## How does luminescent coupling change the short-circuit current and the measured quantum efficiency of a two-junction GaAs power converter?

I have a vertically stacked laser power converter with two GaAs junctions in series. The laser enters through the top junction, and the light that passes through it reaches the bottom junction. The top junction generates more photocurrent than the bottom one, so I expected the short-circuit current to equal the bottom photocurrent. But the top junction also luminesces into the bottom junction.

If the top junction has two recombination channels, with ideality factors 1 and 2, how much current does this coupling add? What is the resulting short-circuit current, and when does it become linear in the two photocurrents? And if I measure the bottom junction's quantum efficiency with a weak modulated probe, what do I actually obtain?

---

## Answer

The coupled current is a nonlinear function of the top junction's excess current, because the radiative channel competes with a channel that has a different voltage dependence. The short-circuit current still has a closed form, and its derivative gives the apparent quantum efficiency.

### 1. Premises and conventions

All currents are densities per unit area. Photocurrent is positive, and forward voltage is positive.

- $J_1$ and $J_2$ are the photocurrents generated directly by the incident light in the top and bottom junctions, with $J_1>J_2$. Their mismatch is $D=J_1-J_2$.
- $J$ is the common current of the series connection.
- The top junction has saturation currents $J_{01}$ (ideality 1) and $J_{02}$ (ideality 2). The bottom junction has $K_1$ and $K_2$. All four are positive.
- A constant fraction $\eta$ of the top junction's ideality-1 current reappears as photocurrent in the bottom junction. A constant fraction $\eta'$ describes the reverse path. One recombination event gives at most one photon, and one photon gives at most one collected pair, so $0<\eta\le1$ and $0\le\eta'\le1$.
- $J_{01}$ describes net recombination, after reabsorption of luminescence within the top junction itself. $K_1$ is defined likewise.
- Series resistance, shunts and reverse breakdown are absent, and the connection between the junctions drops no voltage.

At short circuit the junction voltages satisfy $V_1+V_2=0$. Define

$$u=\exp\!\left(\frac{qV_1}{2k_BT}\right),\qquad \exp\!\left(\frac{qV_2}{2k_BT}\right)=\frac1u .$$

### 2. Which junction luminesces?

Current balance in the top junction, including light received from below, reads

$$J=J_1+\eta'K_1(u^{-2}-1)-J_{01}(u^2-1)-J_{02}(u-1).$$

For the bottom junction,

$$J=J_2+\eta J_{01}(u^2-1)-K_1(u^{-2}-1)-K_2(u^{-1}-1).$$

Subtracting the second equation from the first gives

$$D=(1+\eta)J_{01}(u^2-1)+J_{02}(u-1)+(1+\eta')K_1(1-u^{-2})+K_2(1-u^{-1}).$$

Every term on the right increases with $u$ and vanishes at $u=1$. Since $D>0$, the solution has $u>1$. The top junction is therefore forward biased and the bottom junction reverse biased. The term for upward coupling is then negative and smaller in magnitude than $\eta'K_1$: it is a saturation-current term, not a photocurrent of the size of $J_1$.

Now collect the saturation currents in

$$S=(1+\eta)J_{01}+J_{02}+(1+\eta')K_1+K_2$$

and add the premise that both $D$ and the coupled current are much larger than $S$. In each balance equation, the terms without a positive power of $u$ and without a photocurrent sum to at most $S$ in magnitude. Dropping them leaves

$$J_1-J=J_{01}u^2+J_{02}u, \tag{1}$$

$$J=J_2+J_{LC},\qquad J_{LC}=\eta J_{01}u^2. \tag{2}$$

### 3. Coupled current at a given common current

Equation (1) is quadratic in $u$. To solve it, define

$$y=\sqrt{J_{01}}\,u,\qquad \phi=\frac{J_{02}}{2\sqrt{J_{01}}}.$$

Here $y$ and $\phi$ have the dimension of the square root of a current density. Since $J_{02}u=2\phi y$, equation (1) becomes

$$J_1-J=y^2+2\phi y=(y+\phi)^2-\phi^2.$$

Both $y$ and $\phi$ are positive, so the positive square root applies:

$$y=\sqrt{\phi^2+J_1-J}-\phi.$$

Inserting this into $J_{LC}=\eta y^2$ gives the coupled current

$$\boxed{J_{LC}=\eta\left[\sqrt{\phi^2+J_1-J}-\phi\right]^2.} \tag{3}$$

The parameter $\phi^2$ marks the crossover between the two channels. They carry equal currents when $y^2=2\phi y$, that is, at $y=2\phi$. The total recombination current is then $J_1-J=8\phi^2$.

### 4. Short-circuit current in closed form

Equation (3) still contains the unknown $J$. The variable $y$ removes this difficulty. From (2), $J=J_2+\eta y^2$. Substituting this into $J_1-J=y^2+2\phi y$ gives

$$D=(1+\eta)y^2+2\phi y. \tag{4}$$

Its positive root is

$$y=\frac{\sqrt{\phi^2+(1+\eta)D}-\phi}{1+\eta}, \tag{5}$$

and hence

$$\boxed{J_{sc}=J_2+\eta\left[\frac{\sqrt{\phi^2+(1+\eta)(J_1-J_2)}-\phi}{1+\eta}\right]^2.} \tag{6}$$

The factor $1+\eta$ expresses feedback. Coupled light raises the common current, so more current is extracted from the top junction and less remains there to recombine.

**Linear limit.** Let $D\gg\phi^2$. Then $\phi$ drops out of (5), leaving $y^2=D/(1+\eta)$, and

$$J_{sc}\to J_2+\frac{\eta}{1+\eta}(J_1-J_2)
=\frac{J_2+\eta J_1}{1+\eta}. \tag{7}$$

This also follows directly from $J=J_2+\eta(J_1-J)$, which is (3) at $\phi=0$ combined with (2).

**Small mismatch.** Let $D\ll\phi^2$, with the premise about $S$ still satisfied. The term $2\phi y$ dominates (4), so $y\approx D/(2\phi)$ and

$$J_{LC}\approx\frac{\eta D^2}{4\phi^2}.$$

The coupled current is then quadratic in the mismatch.

### 5. What the modulated probe measures

Let the laser provide the steady bias illumination that sets $J_1$ and $J_2$. A probe adds a small modulated photon flux $\delta\Phi$ per unit area, slowly enough that the junctions follow their steady-state equations. Let $Q_1$ and $Q_2$ be the external quantum efficiencies of the junctions at the probe wavelength without luminescent coupling. Then

$$\delta J_1=qQ_1\delta\Phi,\qquad \delta J_2=qQ_2\delta\Phi.$$

The measured quantity is $Q_{app}=\delta J_{sc}/(q\,\delta\Phi)$. Because $J_{sc}=J_2+J_{LC}(D)$,

$$\delta J_{sc}=\delta J_2+g\,(\delta J_1-\delta J_2),\qquad g=\frac{dJ_{LC}}{dD}.$$

To find $g$, differentiate $J_{LC}=\eta y^2$ and (4) with respect to $y$:

$$\frac{dJ_{LC}}{dy}=2\eta y,\qquad \frac{dD}{dy}=2\left[(1+\eta)y+\phi\right].$$

Their ratio is

$$g=\frac{\eta y}{(1+\eta)y+\phi}. \tag{8}$$

Dividing $\delta J_{sc}$ by $q\,\delta\Phi$ gives

$$\boxed{Q_{app}=(1-g)Q_2+gQ_1.} \tag{9}$$

So the measurement returns a weighted mean of the two quantum efficiencies. Three consequences follow.

1. Where $Q_1>Q_2$, the apparent bottom response is too high. Where $Q_1<Q_2$, it is too low.
2. In the linear limit $g=\eta/(1+\eta)$, so $Q_{app}=(Q_2+\eta Q_1)/(1+\eta)$. At small mismatch $g\approx\eta D/(2\phi^2)$, so the distortion depends on the bias illumination.
3. If $g$ and $Q_1$ are known, the bottom response is recovered as $Q_2=(Q_{app}-gQ_1)/(1-g)$.

The small-signal weight $g$ is not the fraction of the steady mismatch that is transferred. From (4), that fraction is

$$\frac{J_{LC}}{D}=\frac{\eta y}{(1+\eta)y+2\phi}, \tag{10}$$

which is smaller than $g$ for every $\phi>0$. Multiplying the measured $g$ by $D$ therefore overestimates the steady coupled current.

Equation (8) also bounds the error made in Section 2. Since $g<1$, an error of at most $S$ in $D$ changes $J_{LC}$ by less than $S$. The terms dropped from the expression for $J$ contribute at most another $S$. The total shift of $J_{sc}$ is thus below $2S$.

### 6. Numerical illustration: a two-junction GaAs converter

Take a temperature of 300 K, a laser wavelength of 808 nm and an incident irradiance of 1 W/cm². The photon energy is 1.53 eV, above the GaAs band gap of 1.42 eV at 300 K (compiled value listed by Wing, 2021).

The remaining parameters define a model converter:

- The assumed thicknesses are 600 nm for the top junction and 3000 nm for the bottom junction.
- The assumed absorption coefficient at the laser wavelength is 1.4 × 10⁴ cm⁻¹.
- Reflection is assumed absent, light makes a single pass, and every pair generated in a junction is collected there.
- Both junctions have the assumed saturation currents 10⁻²⁰ A/cm² (ideality 1) and 10⁻¹¹ A/cm² (ideality 2).
- The coupling fractions are assumed to be $\eta=$ 0.5 and $\eta'=$ 0.5.

**Photocurrents.** If every incident photon gave one electron, the current density would be

$$J_{ph}=\frac{q\lambda P}{hc},$$

or 652 mA/cm². Integrating the Beer–Lambert absorption profile over each junction gives

$$Q_1=1-e^{-\alpha d_1},\qquad Q_2=e^{-\alpha d_1}\left(1-e^{-\alpha d_2}\right).$$

At the laser wavelength these are 0.568 and 0.425. Multiplying by $J_{ph}$ gives $J_1=$ 370 mA/cm² and $J_2=$ 277 mA/cm². The bottom junction has the smaller photocurrent, and the mismatch is $D=$ 93.2 mA/cm².

**Short-circuit current.** The saturation currents give $\phi^2=$ 2.50 mA/cm². Equations (5) to (8) and (10) then give the following values; the last column sets $\phi=0$.

| Quantity | Two-diode result | Linear limit |
|---|---:|---:|
| $J_{LC}$ (mA/cm²) | 23.8 | 31.1 |
| $J_{sc}$ (mA/cm²) | 301 | 308 |
| Transferred fraction $J_{LC}/D$ | 0.255 | 0.333 |
| Probe weight $g$ | 0.289 | 0.333 |

The linear formula overestimates the coupled current by 30.6 percent in this model. The top junction's voltage, $V_1=(2k_BT/q)\ln(y/\sqrt{J_{01}})$, is 1.11 V. The bottom junction has the opposite voltage, as short circuit requires.

The comparison of the probe weight (8) with the transferred fraction (10) in Section 5 is plotted here against the mismatch $D$, with $\eta=$ 0.5 and $\phi^2=$ 2.50 mA/cm² held fixed. Both quantities rise from near zero towards the linear limit of 0.333, and $g$ stays above $J_{LC}/D$ throughout. At the model converter's mismatch of 93.2 mA/cm², both are still visibly below that limit.

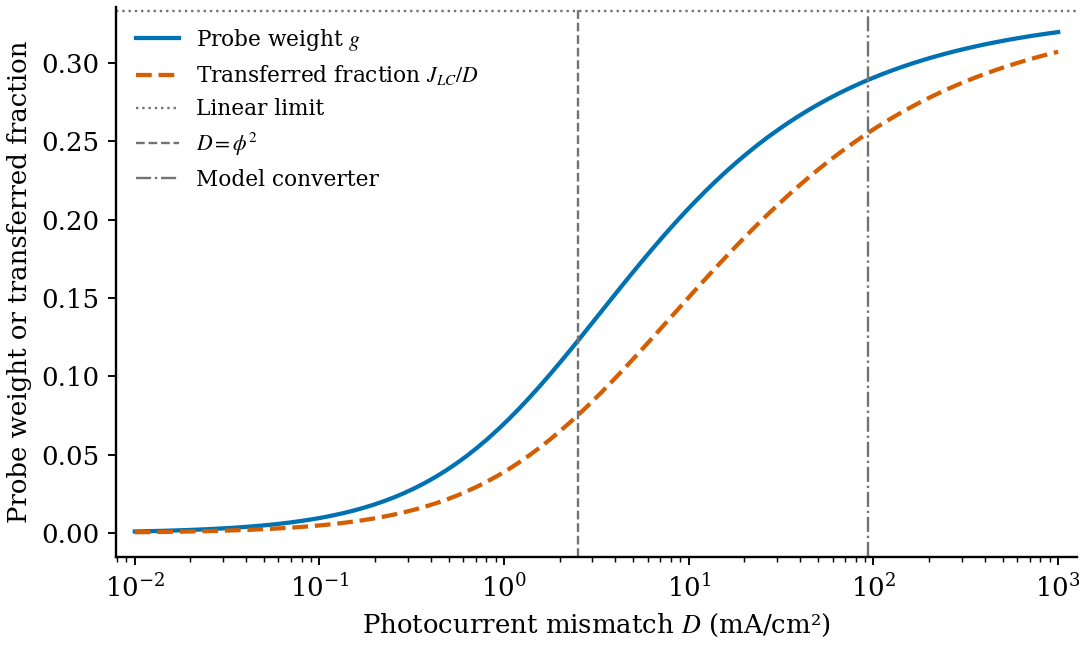

**Apparent quantum efficiency.** Now add a weak probe at another wavelength, where the absorption coefficient is assumed to be 6 × 10⁴ cm⁻¹. The same absorption formulas give $Q_1=$ 0.973 and $Q_2=$ 0.0273 at this wavelength. With the laser still on, equation (9) predicts

$$Q_{app}=(1-g)Q_2+gQ_1,$$

which equals 0.301. The apparent bottom-junction response is 11.0 times its response without coupling. Most of the signal comes from probe light absorbed in the top junction, which reaches the bottom junction as additional luminescence.